## Length and peak field of the saturated region in an nMOS: two derivations?

I have a silicon nMOS with a 1000 nm gate, its source grounded and its drain at $V_{ds}=$ 3.3 V. The channel saturates where its potential reaches $V_{dsat}$ and its lateral field reaches $E_{sat}$. Between that point and the drain lies a region of length $\Delta L$. I want to derive

$$\Delta L=\ell\,\operatorname{asinh}\frac{V_{ds}-V_{dsat}}{\ell E_{sat}},\qquad E_m=\sqrt{E_{sat}^2+\left(\frac{V_{ds}-V_{dsat}}{\ell}\right)^2},$$

where $E_m$ is the field at the drain. Can this be done by two different methods, and what does each one assume?

For numbers, my model has these assumed parameters: junction depth $x_j=$ 150 nm, oxide thickness $t_{ox}=$ 7 nm, relative oxide permittivity 3.9, $V_{dsat}=$ 0.5 V and $E_{sat}=$ 4 × 10⁴ V/cm.

---

## Answer

### Common model

Put $y=0$ at the saturation point and $y=\Delta L$ at the drain. Treat the silicon there as a slab of depth $x_j$ and potential $V(y)$, rising towards the drain. The symbol $E=dV/dy$ denotes the magnitude of the lateral field, which points towards the source. All charges and energies are per unit gate width.

Let $V_G$ be the effective gate potential, shifted by the flat-band voltage and the surface potential at the source so that the voltage across the oxide is $V_G-V$. With $C=\varepsilon_{ox}/t_{ox}$, the vertical displacement entering the slab is $C(V_G-V)$ per unit area.

The slab holds a charge $-Q$ per unit area, made of two parts:

- Depleted acceptors of uniform density $N$ contribute $qNx_j$ to $Q$.
- Electrons contribute $Q_m$. They carry a current $I=WQ_mv_{sat}$ through a width $W$ at the saturation velocity. Since $I$ is the same at every $y$, so is $Q_m$.

Hence $Q$ is constant along the region. At $y=0$ the gate charge is taken to balance the slab charge, as in the gradual channel on the source side:

$$C(V_G-V_{dsat})=Q. \tag{1}$$

Define

$$u=V-V_{dsat},\quad U=V_{ds}-V_{dsat},\quad \kappa=\varepsilon_s x_j,\quad \ell^2=\frac{\kappa}{C}=\frac{\varepsilon_s}{\varepsilon_{ox}}x_jt_{ox}.$$

The conditions at the saturation point are $u(0)=0$ and $u'(0)=E_{sat}$. At the drain, $u(\Delta L)=U$.

### Derivation 1: Gauss's law and a differential equation

Take a box that fills the slab from $0$ to $y$. Let no displacement cross its bottom. The outward fluxes are

- $-\kappa E(y)$ through the face towards the drain,
- $+\kappa E_{sat}$ through the face towards the source,
- $-\int_0^y C(V_G-V)\,dy'$ through the top.

Their sum equals the enclosed charge $-Qy$, so

$$\kappa\,[E(y)-E_{sat}]=Qy-\int_0^y C(V_G-V)\,dy'.$$

Replacing $Q$ by means of (1) cancels $V_G$:

$$\kappa\,[E(y)-E_{sat}]=C\int_0^y u\,dy'. \tag{2}$$

Differentiate with respect to $y$, using $E=u'$, and divide by $\kappa$:

$$u''=\frac{u}{\ell^2}.$$

The general solution is $u=A\sinh(y/\ell)+B\cosh(y/\ell)$. The condition $u(0)=0$ gives $B=0$, and $u'(0)=E_{sat}$ gives $A=\ell E_{sat}$. Therefore

$$u(y)=\ell E_{sat}\sinh\frac{y}{\ell},\qquad E(y)=E_{sat}\cosh\frac{y}{\ell}.$$

Setting $u(\Delta L)=U$ and inverting the hyperbolic sine gives

$$\boxed{\Delta L=\ell\,\operatorname{asinh}\frac{U}{\ell E_{sat}}}$$

The field increases with $y$, so its peak is at the drain. With $\cosh^2=1+\sinh^2$,

$$\boxed{E_m=E_{sat}\cosh\frac{\Delta L}{\ell}=\sqrt{E_{sat}^2+\frac{U^2}{\ell^2}}}$$

### Derivation 2: a minimum principle and a quadrature

This route starts from a functional instead of a flux balance, and finds the peak field before the length.

For a fixed charge density $\rho$, with the potential prescribed on part of the boundary and zero normal displacement on the rest, the electrostatic potential minimises

$$\mathcal F[\phi]=\int\left(\frac{\varepsilon}{2}|\nabla\phi|^2-\rho\phi\right)dA .$$

Restrict $\phi$ to a simple family: equal to $V(y)$ throughout the depth of the slab, and linear across the oxide from $V(y)$ to $V_G$. Leave the potential free at the slab's bottom, and omit the energy of the lateral field in the oxide. For a trial length $D$, the functional becomes

$$\mathcal F=\int_0^D\left[\frac{\kappa}{2}V'^2+\frac C2(V_G-V)^2+QV\right]dy .$$

The last term is positive because the slab charge is $-Q$. Completing the square gives

$$\frac C2(V_G-V)^2+QV=\frac C2\left(V-V_G+\frac QC\right)^2+QV_G-\frac{Q^2}{2C}.$$

By (1), the bracket on the right is $V-V_{dsat}=u$. The last two terms do not depend on $V$, so for fixed $D$ they do not affect the minimiser. What remains to be minimised is

$$J[u]=\frac{\kappa}{2}\int_0^D\left(u'^2+\frac{u^2}{\ell^2}\right)dy,\qquad u(0)=0,\quad u(D)=U .$$

The integrand $f(u,u')$ does not contain $y$ explicitly. The Beltrami identity then makes $u'\,\partial f/\partial u'-f$ constant along the minimiser:

$$u'^2-\frac{u^2}{\ell^2}=\text{constant}.$$

Each $D$ has its own constant. The required length is the one for which the slope at $y=0$ is $E_{sat}$, so the constant is $E_{sat}^2$:

$$E^2=E_{sat}^2+\frac{u^2}{\ell^2}. \tag{3}$$

At the drain $u=U$, which gives $E_m$ at once, without $E(y)$ or $\Delta L$.

By (3), $E$ cannot vanish. It starts positive and therefore stays positive, so $u$ increases steadily and can serve as the integration variable. From $dy=du/E$,

$$\Delta L=\int_0^U\frac{du}{\sqrt{E_{sat}^2+u^2/\ell^2}} .$$

The substitution $u=\ell E_{sat}s$ turns this into

$$\Delta L=\ell\int_0^{U/(\ell E_{sat})}\frac{ds}{\sqrt{1+s^2}}=\ell\,\operatorname{asinh}\frac{U}{\ell E_{sat}},$$

in agreement with the first derivation.

The integral also gives the sensitivity to the drain voltage. With $V_{dsat}$, $E_{sat}$ and $\ell$ held fixed, differentiation with respect to its upper limit yields

$$\frac{\partial\Delta L}{\partial V_{ds}}=\frac1{E_m}.$$

A thicker oxide gives a longer saturated region than a thinner one at the same drain voltage, and the difference grows with $V_{ds}$. The plot shows $\Delta L$ for your oxide thickness of 7 nm, for half of it and for twice it, with $x_j=$ 150 nm, $V_{dsat}=$ 0.5 V, $E_{sat}=$ 4 × 10⁴ V/cm and $\varepsilon_s/\varepsilon_{ox}=$ 3.0 held fixed. Each curve rises steeply just above $V_{dsat}$ and then flattens, because its slope $1/E_m$ falls as the peak field grows.

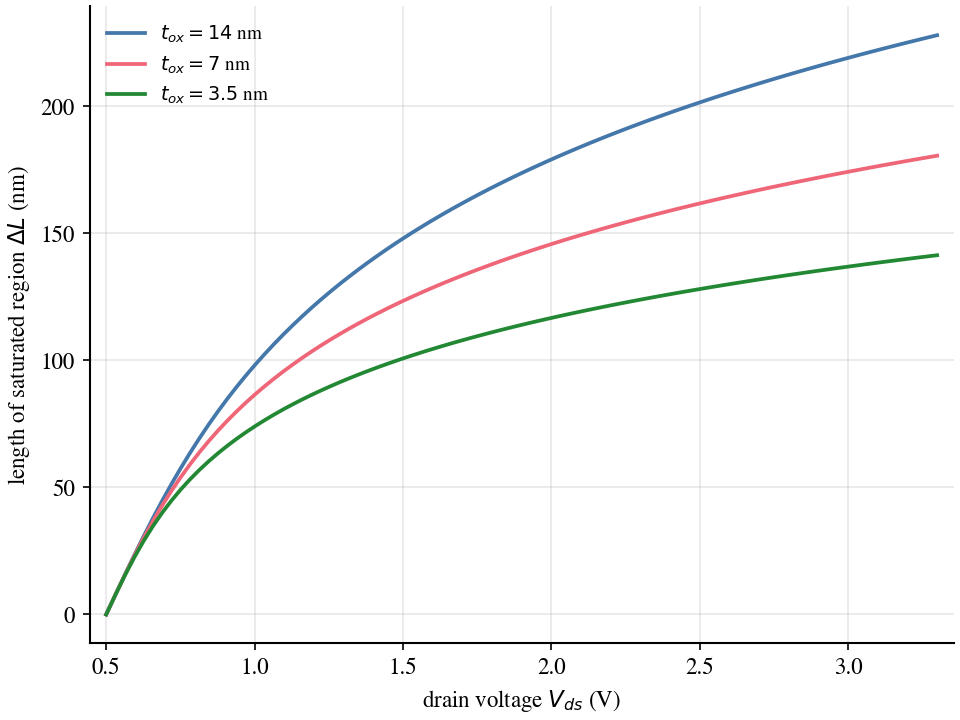

### Your transistor

The relative permittivity of silicon is 11.7 at 300 K (compiled value, Ioffe Institute). With your assumed parameters, the model gives:

| Quantity | Value |
|---|---|
| $\ell$ | 56.1 nm |
| $U$ | 2.80 V |
| $\Delta L$ | 181 nm |
| $\Delta L$ / gate length | 0.181 |
| $E_m$ | 5.00 × 10⁵ V/cm |
| $\partial\Delta L/\partial V_{ds}$ | 20.0 nm/V |

### What each route assumes

**Both routes** assume that

- the acceptors in the slab are uniform and fully depleted;
- the current flows within the slab, at the saturation velocity and without generation of carriers;
- the charge balance (1) holds at $y=0$;
- no displacement crosses the slab's bottom;
- the oxide and its interface carry no charge that varies with $y$.

The solution is consistent with the assumed velocity: $E\ge E_{sat}$ throughout the region.

**The Gauss route** also assumes that the lateral field averaged over the depth $x_j$ equals $dV/dy$ at the surface. The field need not be uniform in depth. The displacement through the top is taken as $C(V_G-V)$, which neglects the effect of lateral variation on the vertical oxide field.

**The variational route** assumes a particular shape of potential: constant over the slab's depth and linear across the oxide. Its result is the minimiser within that family. Omitting the lateral oxide energy is a separate assumption, and it can be lifted. At height $z$ above the silicon, the lateral field in the oxide is $V'(1-z/t_{ox})$, with energy

$$\frac{\varepsilon_{ox}}{2}\,V'^2\int_0^{t_{ox}}\left(1-\frac z{t_{ox}}\right)^2dz=\frac{\varepsilon_{ox}t_{ox}}{6}V'^2 .$$

This adds $\varepsilon_{ox}t_{ox}/3$ to $\kappa$. Both boxed formulas keep their form, with $\ell^2$ replaced by $\ell^2+t_{ox}^2/3$. For your model, $\Delta L$ grows by 0.32 nm.